# Indexing beat nodes by their gaps

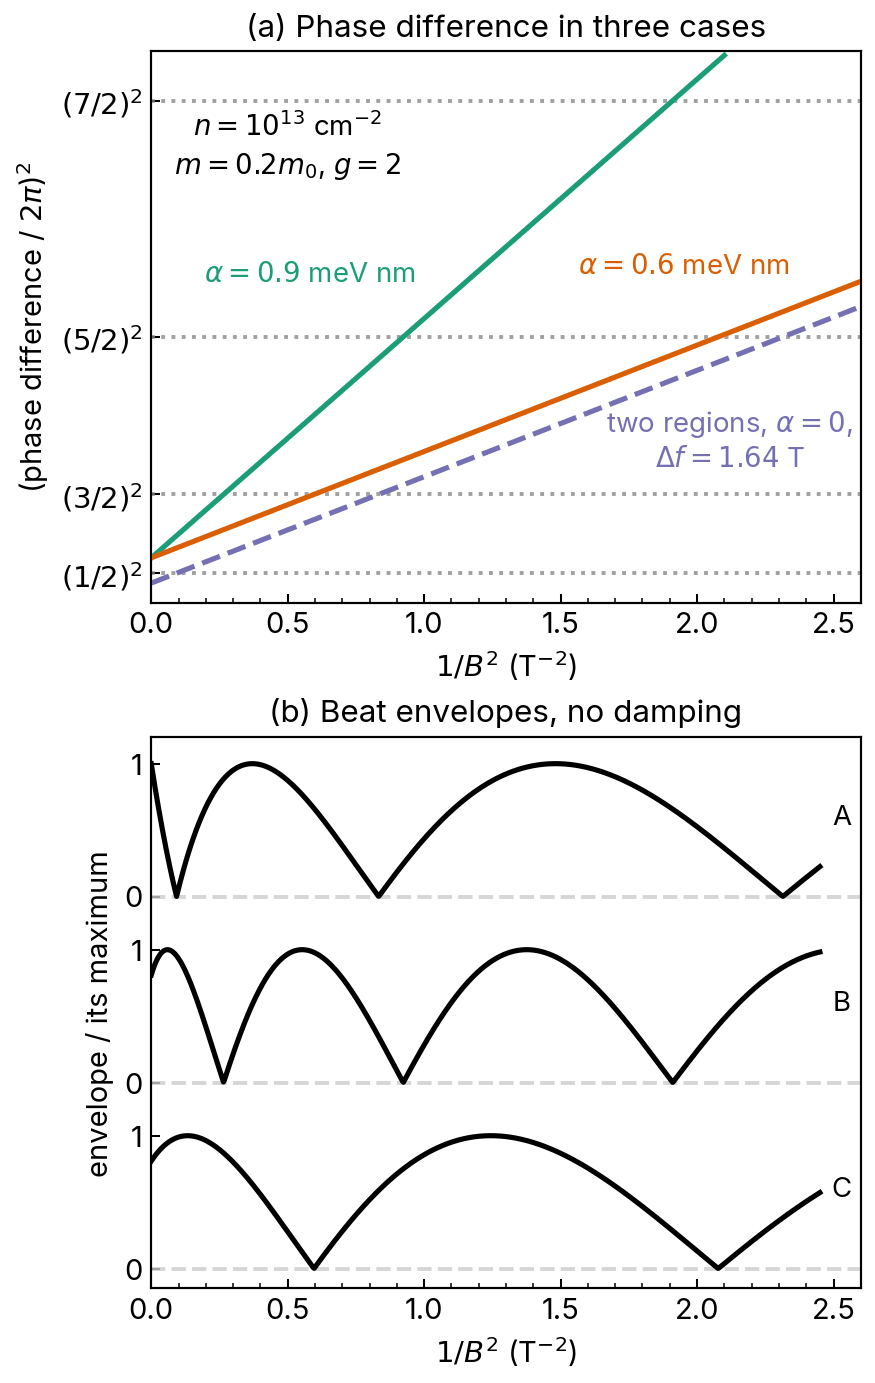

The Shubnikov–de Haas oscillations of a two-dimensional electron gas beat when two nearly equal frequencies, differing by $\Delta f$, are present. For Rashba coupling $\alpha$, effective mass $m$ and g-factor $g$, the calculated nodes in a perpendicular field $B$ obey

$$\frac{\Delta f^2}{B^2}+\left(1-\frac{gm}{2m_0}\right)^2=\left(j+\tfrac12\right)^2,\qquad j=0,1,2,\dots$$

with $m_0$ the free-electron mass. The law assumes a fixed Fermi level, many filled Landau levels and equal amplitudes of the two oscillations. In panel (a) each node is a crossing of a sloping line with a dotted one.

Subtract the conditions for neighbouring nodes. The spin term cancels, and the gap in $1/B^2$ between nodes $j$ and $j+1$ is

$$\frac{2(j+1)}{\Delta f^2}.$$

Successive gaps therefore grow as consecutive integers, and the ratio of two of them gives the index before $g$ or $\alpha$ is known.

Apply this to trace B. Its three zeros leave gaps of about 0.66 and 0.99 T$^{-2}$, in the ratio 2:3, so the first visible zero has $j=1$. The first gap then gives $\Delta f^2\approx4/0.66\approx6.1$ T$^2$, or $\Delta f\approx2.5$ T. This is 1.5 times the value printed beside the dashed line, which has the slope of the orange one. At fixed density and mass, weak coupling makes $\Delta f$ proportional to $\alpha$, which identifies the line that produced B.

Trace A comes from two regions of different density without spin-orbit coupling. Both regions have the same spin factor, so the spin term is missing from their node condition. The gap ratio in A gives the index of its first zero, and the dashed line in panel (a) confirms it. Now compare the last gap in A with the only gap in C. They are equal, because the two cases share $\Delta f$. What separates them is where the zeros sit.

**A new case.** Keep the orange channel, but let $g=6$. The slope stays at $1.64^2\approx2.69$ T$^2$, while the intercept falls from 0.64 to $(1-0.6)^2=0.16$. Two things follow:

- Both zeros of C move right by $0.48/2.69\approx0.18$ T$^{-2}$.
- The line now starts below the lowest dotted level, so a node $j=0$ appears at $1/B^2=(0.25-0.16)/2.69\approx0.033$ T$^{-2}$, or $B\approx5.5$ T.

The new trace has exactly the gaps of A, with every zero displaced to the left by $0.16/2.69\approx0.06$ T$^{-2}$. Gaps alone could not tell this spin-orbit beat from a density step. The intercept can, provided the nodes are located to better than that displacement.